# Inferring boron pile-up parameters at a nitrided oxide

## Problem

Silicon with a uniform boron concentration $C_0$ is annealed at 1000 °C beneath a nitrided oxide. The interface is initially empty. The following values are made for this exercise and rounded as data are:

| Quantity | Value | Standard uncertainty |
|---|---:|---:|
| $C_0$ | 10¹⁸ cm⁻³ | 1 % |
| Trapped dose $N_1$ at $t_1=$ 10 s | 3.43 × 10¹¹ cm⁻² | 2 % |
| Trapped dose $N_2$ at $t_2=$ 1000 s | 1.07 × 10¹² cm⁻² | 2 % |

The errors are independent and the times are exact. Find the diffusivity $D$ and the segregation length $h$, defined by local equilibrium, $N=hC_s$, where $C_s$ is the silicon concentration at the interface.

**Model premises:** the silicon is semi-infinite ($x>0$), $D$ and $h$ are constant, and no boron enters the oxide.

## Filling law

Diffusion obeys $\partial_t C=D\,\partial_x^2C$. Boron leaving the silicon fills the interface:

$$D\,\partial_xC|_{x=0}=h\,\frac{dC_s}{dt},\qquad N(0)=0.$$

A Laplace transform in time, with variable $p$, gives the bounded solution $\bar C=C_0/p+Ae^{-x\sqrt{p/D}}$. The interface balance becomes $-A\sqrt{pD}=h(C_0+pA)$, so

$$A=-\frac{C_0}{\sqrt p\,(\sqrt p+\sqrt D/h)}.$$

Inversion at $x=0$ yields

$$N=hC_0f(u),\quad f(u)=1-e^{u^2}\operatorname{erfc}u,\quad u=\frac{\sqrt{Dt}}h.$$

## Inference

Let $k=\sqrt{t_2/t_1}$ and $u_1=\sqrt{Dt_1}/h$. The dose ratio eliminates $hC_0$:

$$\frac{N_2}{N_1}=\frac{f(ku_1)}{f(u_1)}.$$

This has one root if $1<N_2/N_1<k$. To prove it, write

$$f(u)=\frac2{\sqrt\pi}\int_0^\infty e^{-s^2}(1-e^{-2us})\,ds.$$

With $u=e^y$ and $s=e^z$, the integrand, including $ds=e^z\,dz$, is jointly log-concave in $(y,z)$. By Prékopa's theorem, $\ln f$ is concave in $\ln u$. Its slope

$$g(u)=\frac{uf'(u)}{f(u)},\qquad f'(u)=\frac2{\sqrt\pi}-2ue^{u^2}\operatorname{erfc}u,$$

is analytic and falls from 1 to 0, hence strictly. The ratio therefore falls strictly from $k$ to 1.

Here $N_2/N_1=$ 3.12 and $k=$ 10, giving $u_1=$ 0.296. Then

$$h=\frac{N_1}{C_0f(u_1)},\qquad D=\frac{u_1^2h^2}{t_1}.$$

## Error propagation

Write $\delta_i$ for the relative error of $N_i$, $\delta_0$ for that of $C_0$, $g_1=g(u_1)$, $g_2=g(ku_1)$ and $G=g_1-g_2>0$. Differentiating the logarithm of the dose ratio gives $\delta\ln u_1=(\delta_1-\delta_2)/G$. To first order,

$$\delta\ln h=\frac{-g_2\delta_1+g_1\delta_2}{G}-\delta_0,$$

$$\delta\ln D=2\left[\frac{(1-g_2)\delta_1-(1-g_1)\delta_2}{G}-\delta_0\right].$$

Since $g_1>g_2$, equal relative dose uncertainties make the late dose contribute more to the error in $h$, and the early dose more to that in $D$.

With $\sigma_N$ and $\sigma_0$ the relative standard uncertainties of each dose and of $C_0$, independence gives

$$\sigma_{\ln h}^2=\frac{g_1^2+g_2^2}{G^2}\sigma_N^2+\sigma_0^2,$$

$$\sigma_{\ln D}^2=4\left[\frac{(1-g_1)^2+(1-g_2)^2}{G^2}\sigma_N^2+\sigma_0^2\right].$$

## Answer

- $h=$ 13.1 ± 0.4 nm
- $D=$ 1.49 ± 0.09 nm²/s

The interface filling $C_s/C_0$ is 0.262 at $t_1$ and 0.819 at $t_2$.

The plot below shows the trapped dose against annealing time for the inferred $D$ and $h$, with $C_0=$ 10¹⁸ cm⁻³, together with the early limit $N\approx2C_0\sqrt{Dt/\pi}$ and the saturation dose $hC_0$. The filling law passes through both given doses, by construction. The early dose lies nearer the square-root limit, which depends on $D$ but not on $h$, and the late dose nearer saturation, which depends on $h$ but not on $D$.

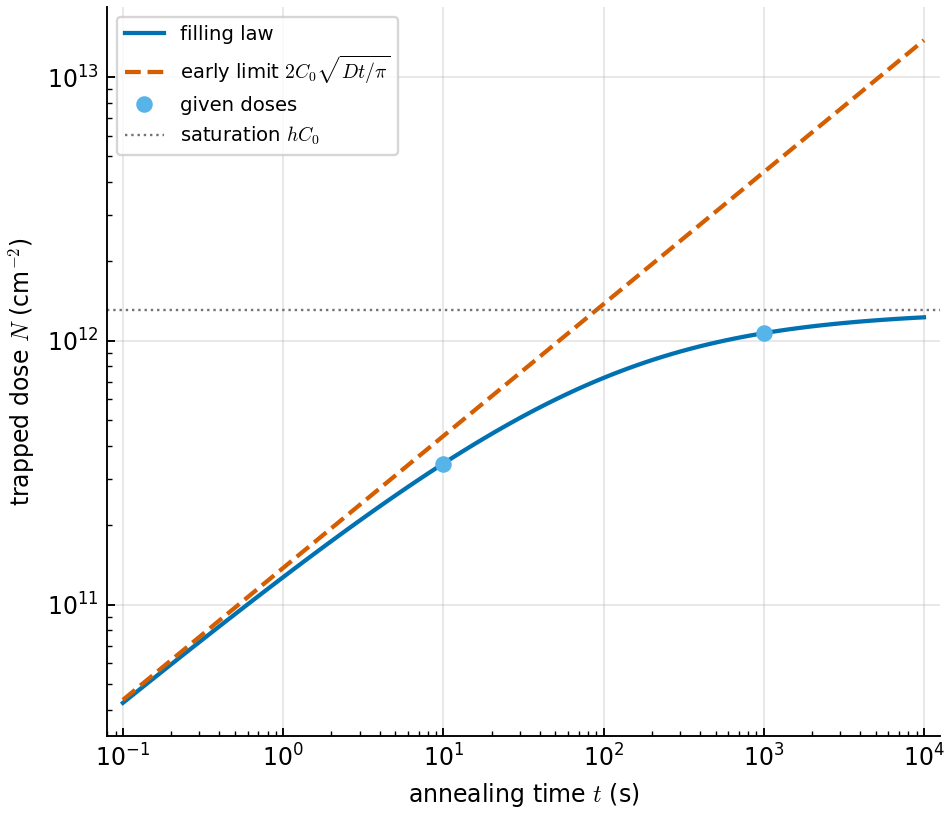

